\section*{Which vacuum work functions reach two effective-work-function targets on a pinned HfO$_2$ gate stack?}

\subsection*{Question}

I have to choose two gate metals for fin transistors on HfO$_2$. The effective work function must be $\Phi_n=4.35$ eV for the n-channel gate and $\Phi_p=4.85$ eV for the p-channel gate; my specification calls these the quarter-gap targets. The gate interface is pinned, so a metal's vacuum work function $W$ differs in general from the effective work function $\Phi_{\mathrm{eff}}$ that it produces in the stack. All work functions here are positive energies, counted from the Fermi level up to the vacuum level.

To find out how strong the pinning is, I have flat-band voltages $V_{\mathrm{FB}}$ (gate relative to substrate) of planar capacitors with four metals A to D and three equivalent oxide thicknesses $t$. The values were made for this exercise and are rounded to two decimals, as data would be:

\begin{center}
\begin{tabular}{ccccc}
\hline
Metal & $W$ (eV) & $V_{\mathrm{FB}}$ (V), $t=1$ nm & $V_{\mathrm{FB}}$ (V), $t=2$ nm & $V_{\mathrm{FB}}$ (V), $t=3$ nm \\
\hline
A & 4.10 & 0.24 & 0.35 & 0.43 \\
B & 4.40 & 0.41 & 0.50 & 0.61 \\
C & 4.80 & 0.69 & 0.76 & 0.87 \\
D & 5.10 & 0.86 & 0.95 & 1.03 \\
\hline
\end{tabular}
\end{center}

Each voltage has a standard error $\sigma_V=0.01$ V, rounding included. Each $W$ has a standard error $\sigma_W=0.02$ eV, shared by the three capacitors with that metal. All these errors are independent and have zero mean. The thicknesses are taken as free of error. The n-type substrate has an assumed work function $\Phi_s=4.10$ eV, and $t$ refers to an assumed relative permittivity $\kappa_{\mathrm{ref}}=3.9$. The stack is a model, so the results belong to it and are not properties of HfO$_2$ as a material.

How strong is the pinning, and towards which level? Which vacuum work functions do I need, how far apart are they, and how do the errors in the data carry through?

\subsection*{Answer}

The distance between the two metals follows from the slope of $\Phi_{\mathrm{eff}}$ against $W$. Their positions need one point on that line as well. I first relate the line to the voltages, then fit it, and then follow the errors.

\subsubsection*{1. From the interface to the voltage}

Take a linear pinning law with the same two parameters for all metals:
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_{\mathrm{CNL}}+S\,(W-\Phi_{\mathrm{CNL}}),\qquad 0<S<1 .
\label{pin}
\end{equation}
Here $\Phi_{\mathrm{CNL}}$ is the depth of the charge neutrality level below the vacuum level, and $S$ is the pinning parameter. At $S=1$ the metal would keep its vacuum work function; as $S\to0$, every metal would end at $\Phi_{\mathrm{CNL}}$. Solving for the metal that gives a target $\Phi_*$ yields
\begin{equation}
W_*=\Phi_{\mathrm{CNL}}+\frac{\Phi_*-\Phi_{\mathrm{CNL}}}{S}.
\label{inverse}
\end{equation}
Subtracting this expression for the two targets removes the neutrality level outside the fraction and inside it:
\begin{equation}
D\equiv W_p-W_n=\frac{\Phi_p-\Phi_n}{S}.
\label{span}
\end{equation}

The capacitors measure $\Phi_{\mathrm{eff}}$ through the flat-band voltage. Let a sheet charge $Q$ per area sit at the interface between substrate and dielectric, the same in all capacitors, and let the dielectric layers carry no other net charge. The dipole at the gate interface is part of $\Phi_{\mathrm{eff}}$. At flat band the field in the substrate vanishes. Gauss's law then gives a field $Q/(\varepsilon_0\kappa_k)$ in layer $k$, counted positive towards the gate. Across layers of thickness $d_k$ the potential therefore changes by
\begin{equation}
-\sum_k\frac{Q\,d_k}{\varepsilon_0\kappa_k}=-\frac{Q\,t}{\varepsilon_0\kappa_{\mathrm{ref}}},
\qquad t=\kappa_{\mathrm{ref}}\sum_k\frac{d_k}{\kappa_k}.
\end{equation}
With $q>0$ the elementary charge, adding the work-function difference gives
\begin{equation}
qV_{\mathrm{FB}}=\Phi_{\mathrm{eff}}-\Phi_s+B\,t,\qquad B=-\frac{qQ}{\varepsilon_0\kappa_{\mathrm{ref}}}.
\label{vfb}
\end{equation}
Thickness thus separates the sheet charge from the effective work function: the charge sets the slope in $t$, and $\Phi_{\mathrm{eff}}-\Phi_s$ is the value extrapolated to $t=0$.

\subsubsection*{2. The fit}

Number the metals by $i=1,\dots,4$ and the thicknesses by $j=1,2,3$. Let $\bar W$ and $\bar t$ be the plain means of the tabulated values, and put $u_i=W_i-\bar W$ and $\tau_j=t_j-\bar t$. Equations \eqref{pin} and \eqref{vfb} then say that the energies $y_{ij}=qV_{ij}$ follow
\begin{equation}
y_{ij}=M+S\,u_i+B\,\tau_j
\end{equation}
apart from errors. Minimise the sum of the squared deviations over the twelve readings. Every metal occurs at every thickness, and $\sum_i u_i=\sum_j\tau_j=0$. All cross terms in the normal equations therefore vanish, and the three parameters separate:
\begin{equation}
M=\bar y,\qquad
S=\frac{\sum_i u_i\,\bar y_i}{\sum_i u_i^2},\qquad
B=\frac{\sum_j\tau_j\,\tilde y_j}{\sum_j\tau_j^2}.
\label{fit}
\end{equation}
Here $\bar y_i$ is the mean over the thicknesses for metal $i$, $\tilde y_j$ is the mean over the metals at thickness $j$, and $\bar y$ is the mean of all readings.

The means for metals A to D are 0.3400, 0.5067, 0.7733 and 0.9467 eV. With $\bar W=4.60$ eV and $\sum_i u_i^2=0.58$ eV$^2$ the slope is
\begin{equation}
S=0.615.
\end{equation}
The thickness slope is $B=0.0925$ eV/nm. Since $B$ is positive, $Q$ is negative, and its magnitude corresponds to $|Q|/q=\varepsilon_0\kappa_{\mathrm{ref}}B/q^2=0.0199$ elementary charges per nm$^2$.

Extrapolation to $t=0$ gives the effective work function of a metal with vacuum work function $\bar W$:
\begin{equation}
\bar\Phi=\Phi_s+M-B\,\bar t=4.557\ \mathrm{eV}.
\label{centre}
\end{equation}
The point $(\bar W,\bar\Phi)$ lies on the line \eqref{pin}, so $\bar\Phi=S\bar W+(1-S)\Phi_{\mathrm{CNL}}$. Hence
\begin{equation}
\Phi_{\mathrm{CNL}}=\frac{\bar\Phi-S\bar W}{1-S}=4.487\ \mathrm{eV}.
\label{cnl}
\end{equation}

\subsubsection*{3. The two metals}

You can now insert $S$ and $\Phi_{\mathrm{CNL}}$ into \eqref{inverse}. An equivalent form measures everything from the centre of the data. The target and the centre lie on the same line, so $\Phi_*-\bar\Phi=S(W_*-\bar W)$, and
\begin{equation}
W_*=\bar W+\frac{\Phi_*-\bar\Phi}{S}.
\label{central}
\end{equation}
For the two targets this gives
\begin{equation}
W_n=4.264\ \mathrm{eV},\qquad W_p=5.077\ \mathrm{eV},\qquad D=0.813\ \mathrm{eV}.
\end{equation}
Both values lie between the work functions of metals A and D, so the line is used for interpolation.

The fitted line rises less steeply than the line for no pinning and crosses it at the neutrality level, $W=\Phi_{\mathrm{CNL}}=4.487$ eV. Both are plotted as $\Phi_{\mathrm{eff}}$ against $W$, together with the means of metals A to D, extrapolated to $t=0$ with the common slope $B$ at $\Phi_s=4.10$ eV. The required metals lie where the fitted line meets the two horizontal target lines.

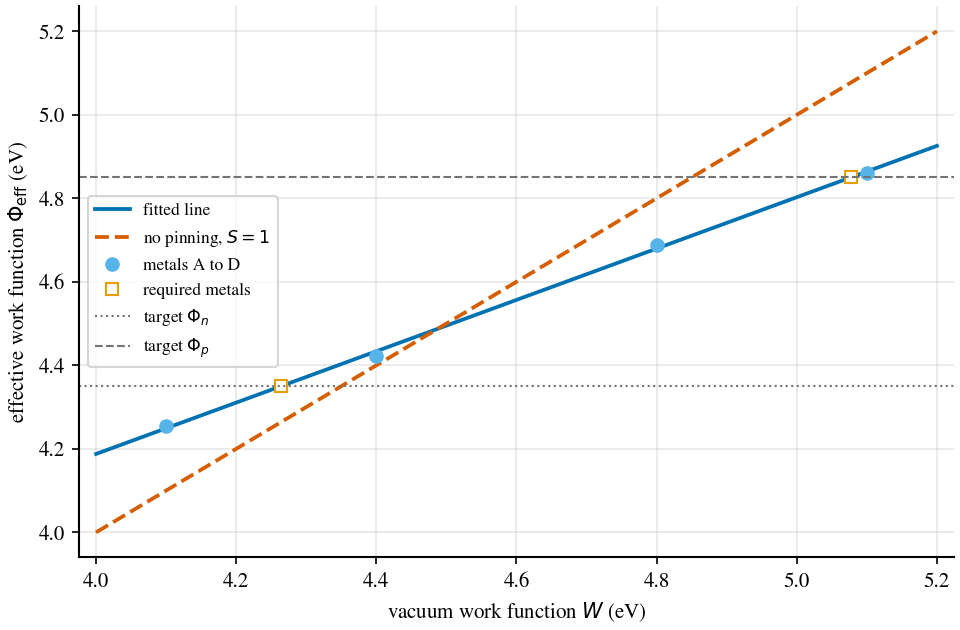

The effective work functions differ by 0.50 eV, and pinning stretches the required vacuum difference by the factor $1/S=1.63$. Two metals whose vacuum work functions differed by the target difference itself would produce an effective difference of $S(\Phi_p-\Phi_n)=0.307$ eV.

\subsubsection*{4. One error per metal}

There are two kinds of error in the data, and both can be written as an energy error of the metal mean $\bar y_i$. Averaging three voltages leaves an error $\epsilon_i$ with variance $q^2\sigma_V^2/3$. Suppose also that the tabulated $W_i$ exceeds the true value by $\delta_i$. The true line then passes through the tabulated abscissa at an energy higher by $S\delta_i$ than at the true one. Seen from the tabulated abscissa, the reading is too low by $S\delta_i$. To first order in the errors, the total is
\begin{equation}
\eta_i=\epsilon_i-S\,\delta_i,\qquad
s^2\equiv\operatorname{var}\eta_i=\frac{q^2\sigma_V^2}{3}+S^2\sigma_W^2 .
\label{eta}
\end{equation}
Here $s=13.6$ meV.

This also gives a test of the straight line. Let $r_i=\bar y_i-M-S u_i$ be the residuals of the metal means. Four means and two fitted parameters leave two degrees of freedom, and
\begin{equation}
\chi^2=\frac{1}{s^2}\sum_i r_i^2=1.41.
\end{equation}
For Gaussian errors of known variance, the probability of a larger value is $e^{-\chi^2/2}=0.50$, because the density for two degrees of freedom is $\tfrac12e^{-x/2}$. At a rejection level of $1/20$ the linear law stands.

\subsubsection*{5. Errors of the slope and of the centre}

Insert $\eta_i$ into the slope formula \eqref{fit}. The errors of different metals are independent, so
\begin{equation}
\delta S=\frac{\sum_i u_i\eta_i}{\sum_i u_i^2},\qquad
\sigma_S=\frac{s}{\sqrt{\sum_i u_i^2}}=0.018.
\label{sigS}
\end{equation}
The centre $\bar\Phi$ inherits the mean of the four $\eta_i$ and the error of the extrapolation in thickness. For each thickness, $\tilde y_j$ averages four readings, so the voltage errors give $B$ the variance $q^2\sigma_V^2/(4\sum_j\tau_j^2)$. An error in $W_i$ shifts all three thicknesses alike and drops out of $B$. Therefore
\begin{equation}
\sigma_\Phi^2=\frac{s^2}{4}+\frac{q^2\sigma_V^2\,\bar t^{\,2}}{4\sum_j\tau_j^2},
\qquad \sigma_\Phi=0.010\ \mathrm{eV}.
\end{equation}
Here $\sigma_\Phi$ is the error of the line's height at the tabulated $\bar W$, so it already contains the error of $\bar W$. The errors of $S$, of the mean and of $B$ are uncorrelated, again because $\sum_i u_i=\sum_j\tau_j=0$.

\subsubsection*{6. Errors of the answers}

Differentiate \eqref{central} at fixed tabulated $\bar W$:
\begin{equation}
\delta W_*=-\frac{\delta\bar\Phi+(W_*-\bar W)\,\delta S}{S}.
\label{dW}
\end{equation}
The two contributions are uncorrelated, so their squares add:
\begin{equation}
\sigma(W_*)=\frac{1}{S}\sqrt{\sigma_\Phi^2+(W_*-\bar W)^2\sigma_S^2}.
\label{sigWstar}
\end{equation}
This gives 0.019 eV for $W_n$ and 0.021 eV for $W_p$. The p-channel value is the less certain one because it lies farther from the centre of the data.

In the difference of the two metals, $\delta\bar\Phi$ cancels from \eqref{dW}, and
\begin{equation}
\frac{\sigma(D)}{D}=\frac{\sigma_S}{S},\qquad \sigma(D)=0.024\ \mathrm{eV}.
\end{equation}
The relative error of the span equals that of the pinning parameter.

The neutrality level follows in the same way. Differentiating \eqref{cnl} gives $\delta\Phi_{\mathrm{CNL}}=[\delta\bar\Phi+(\Phi_{\mathrm{CNL}}-\bar W)\,\delta S]/(1-S)$, so
\begin{equation}
\sigma(\Phi_{\mathrm{CNL}})=\frac{\sqrt{\sigma_\Phi^2+(\Phi_{\mathrm{CNL}}-\bar W)^2\sigma_S^2}}{1-S}=0.026\ \mathrm{eV}.
\label{sigC}
\end{equation}

If you start from \eqref{inverse} instead, you must keep the covariance
\begin{equation}
\operatorname{cov}(\Phi_{\mathrm{CNL}},S)=\frac{(\Phi_{\mathrm{CNL}}-\bar W)\,\sigma_S^2}{1-S}.
\end{equation}
With it, \eqref{inverse} reproduces \eqref{sigWstar}. Without it, these data would give 0.0175 eV instead of 0.0187 eV for $W_n$, which is too small, and 0.0236 eV instead of 0.0211 eV for $W_p$, which is too large.

\subsubsection*{7. An offset common to all capacitors}

The value of $\Phi_s$ was assumed. Raising it by $\Delta$ raises $\bar\Phi$ by $\Delta$ and leaves $S$ unchanged. By \eqref{central}, both required work functions fall by $\Delta/S$. By \eqref{cnl}, the inferred neutrality level rises by $\Delta/(1-S)$. The span stays the same. For an assumed $\Delta=0.02$ eV, the two metals move down together by 0.033 eV, and the neutrality level moves up by 0.052 eV.

A further dipole inside the dielectric, equal in all capacitors, behaves differently. If it adds $\Delta$ to the right-hand side of \eqref{pin}, then
\begin{equation}
\Phi_{\mathrm{eff}}=S\,W+(1-S)\left(\Phi_{\mathrm{CNL}}+\frac{\Delta}{1-S}\right).
\end{equation}
The fit then returns the bracket in place of the neutrality level. The required metals from \eqref{central} remain correct if the transistor gate has the same dipole, since the measured line already contains it.

\subsubsection*{8. Where a better measurement helps}

In \eqref{eta}, the term from the metals' work functions supplies 82 percent of $s^2$, and by \eqref{sigS} the same share of the variance of $S$. More voltage readings on the same four metals reduce the other term. With ever more of them, $\sigma_S$ tends to
\begin{equation}
\frac{S\,\sigma_W}{\sqrt{\sum_i u_i^2}}=0.016.
\end{equation}
To go below this value, you need smaller errors in $W$ or a larger $\sum_i u_i^2$, from more metals or from a wider spread.

\subsubsection*{Result}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard error \\
\hline
$S$ & 0.615 & 0.018 \\
$\Phi_{\mathrm{CNL}}$ (eV) & 4.487 & 0.026 \\
$W_n$ (eV) & 4.264 & 0.019 \\
$W_p$ (eV) & 5.077 & 0.021 \\
$D=W_p-W_n$ (eV) & 0.813 & 0.024 \\
\hline
\end{tabular}
\end{center}

The standard errors cover the voltages and the metals' work functions, to first order and at the assumed $\Phi_s$. The values apply to fin gates whose interface has the same $S$, neutrality level and dipoles as the capacitors.